AIR HOLES IN SILICON: RAYLEIGH'S RESULT FROM TWO MULTIPOLES

Setting
- Square lattice, spacing 1; parallel round holes of radius R < 1/2; f = πR².
- Relative permittivities: ε1 in the host, ε2 in the holes. Put β = (ε2 − ε1)/(ε2 + ε1), β ≠ 0.
- Long-wavelength limit: electrostatics, with the mean field along x, perpendicular to the hole axes.
- Potential φ = Re w(z) in the host, z = x + iy. The mean gradient of φ is H.

Claim
ε/ε1 = 1 + 2βf/[1 − βf − cβ²f⁴ − …], c = 3S4²/π⁴.
Here S_n = Σ p⁻ⁿ over all lattice points p ≠ 0.

1. One hole
By symmetry, the potential around a hole contains cos lθ with odd l, apart from a constant:
outside: A_l r^l + B_l r^(−l); inside: C_l r^l.
Continuity of φ and of ε ∂φ/∂r at r = R gives
B_l = −βR^(2l) A_l.

2. Lattice function
Sum the poles 1/(z − p) along x first, then symmetrically over the rows:
F(z) = Σ_q π cot π(z − iq).
- Step z → z + 1: F is unchanged.
- Step z → z + i: the sum telescopes and F changes by −2πi.
- Near z = 0: F = 1/z − S2 z − S4 z³ − S6 z⁵ − …

S2 converges conditionally, so the order of summation matters; here it is rows first. To find its value, take G(z) = iF(iz) − F(z).
- The poles cancel. G′ is doubly periodic without poles, hence constant (Liouville).
- G is odd and grows by 2π under z → z + 1, so G = 2πz.
- Comparing powers of z: S2 = π, and S6 = S10 = S14 = … = 0.

For n = 4, 8, 12 the row sums give
S_n = 2ζ(n) + [2(2π)ⁿ/(n − 1)!] Σ_{m≥1} m^(n−1)/(e^(2πm) − 1).
Hence S4 = 3.1512 and c = 0.3058.

3. Smallest model: l = 1 and l = 3
w = Hz + B1 F(z) + (B3/2) F″(z).
F″ is doubly periodic. Thus φ rises by H per cell along x and is periodic along y, as required.
Match the harmonics l = 1 and 3 at the hole; leave the higher ones unmatched. Reading off the coefficients of z and z³:
A1 = H − πB1 − 3S4 B3
A3 = −S4 B1
Insert A_l = −B_l/(βR^(2l)). The second line gives B3 = βR⁶S4 B1. The first then gives
B1 = −H/[1/(βR²) − π − 3βR⁶S4²].

4. Effective permittivity
By the Cauchy–Riemann equations, the flux of ε1 ∂φ/∂x through a cell side is ε1 times the rise of Im w along it: ε1(H − 2πB1). Divide by H:
ε/ε1 = 1 − 2πB1/H = 1 + 2βf/[1 − βf − 3S4²β²f⁴/π⁴].
This is the closed solution of the two-mode model.
Check: swapping the two media sends β to −β and turns ε/ε1 into its inverse.

5. General statement
With all odd multipoles (C is the binomial coefficient):
Σ_m [δ_lm/(βR^(2l)) − C(l+m−1, l) S_(l+m)] B_m = −H δ_l1.
Eliminate every B_m except B1. The denominator becomes 1 − βf minus a sum over closed chains 1 → m → … → 1. A chain carries f to the power 1 plus the sum of the intermediate orders.
- A step l → m between different orders needs l + m divisible by 4.
- Lowest chain, 1 → 3 → 1: f⁴, with the coefficient found above.
- Next chain, 1 → 7 → 1: 7S8²β²f⁸/π⁸, with 7S8²/π⁸ = 0.01336.
So the two-mode denominator agrees with the general one through order f⁷.

6. Numbers
Host: Si, static ε1 = 11.7 (300 K, compiled by the Ioffe Institute). Holes: ε2 = 1, assumed for air. Then β = −0.8425. The values of ε below belong to this model.

f | l = 1 | l = 1, 3 | l = 1, 3, 5, 7
0.3 | 6.9788 | 6.9722 | 6.9722
0.5 | 4.7643 | 4.6974 | 4.6970
0.7 | 3.0192 | 2.7249 | 2.6999

The l = 1 column omits cβ²f⁴. The last column solves the general system cut after l = 7.
At f = 0.7, the l = 1 value lies 12 % above the four-mode value; the two-mode value lies 0.92 % above it. Adding l = 3 thus removes most of the difference.

The relative excess of ε over the four-mode value is plotted on a logarithmic scale against f, for ε1 = 11.7 and ε2 = 1. Both excesses grow with f, but the two-mode curve stays below the l = 1 curve throughout the plotted range. At f = 0.5, including l = 3 lowers the excess from 1.4 % to 0.0097 %.

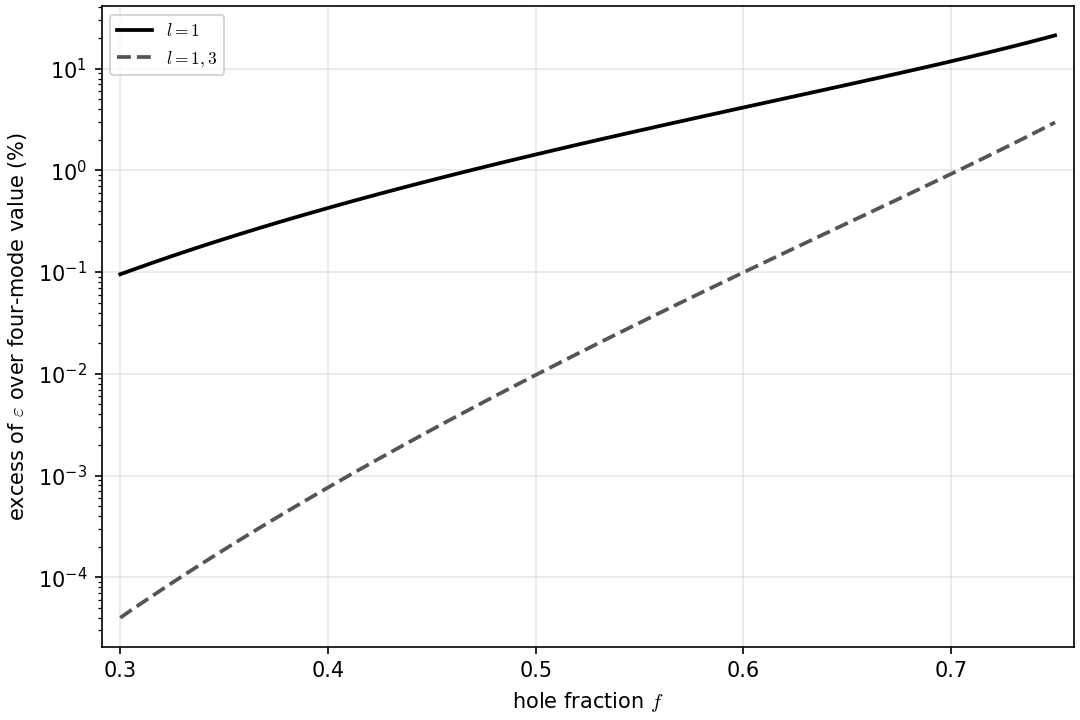

